# Resonant thickness from the dark times

A short pulse excites a uniform slab of identical nuclei with a single resonance line. In this model the delayed forward intensity, relative to its initial value, is

$$\frac{I(t)}{I(0^+)}=e^{-t/\tau}\left[\frac{2J_1(\sqrt{s})}{\sqrt{s}}\right]^2,\qquad s=\frac{Tt}{\tau},$$

where $\tau$ is the nuclear lifetime, $T$ the resonant thickness and $J_1$ a Bessel function. The exponential lowers the curve but cannot move its zeros. These lie at fixed $s$, whatever the slab.

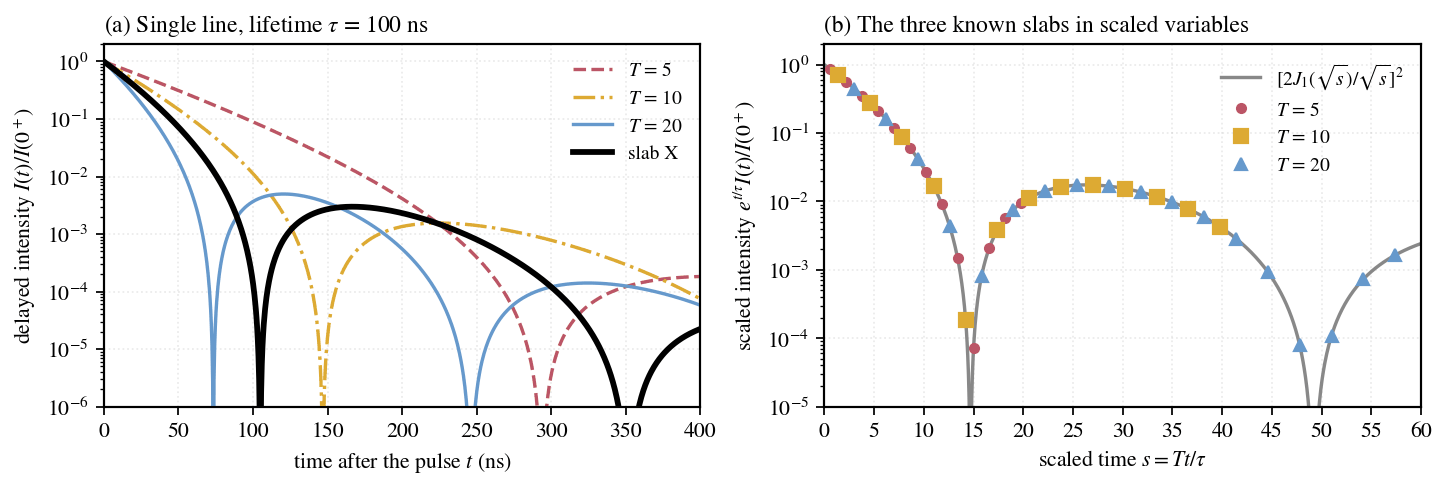

In panel (b), three thicknesses share one curve, with zeros at $s_1=14.7$ and $s_2=49.2$. Now read the times $t_1$ and $t_2$ of the two sharp minima of the black curve in panel (a). Their ratio tests the model before any thickness is known: it should be $49.2/14.7=3.35$. Each time then gives its own estimate,

$$T=\frac{s_k\tau}{t_k},$$

and both agree on $T\approx14$. No intensity calibration was needed.

The zeros by themselves fix only $T/\tau$. A lifetime assumed 10% too long would raise the inferred thickness by 10% and leave both minima in place. The height of the revival between them would expose the error, since there the factor $e^{-t/\tau}$ enters without $T$.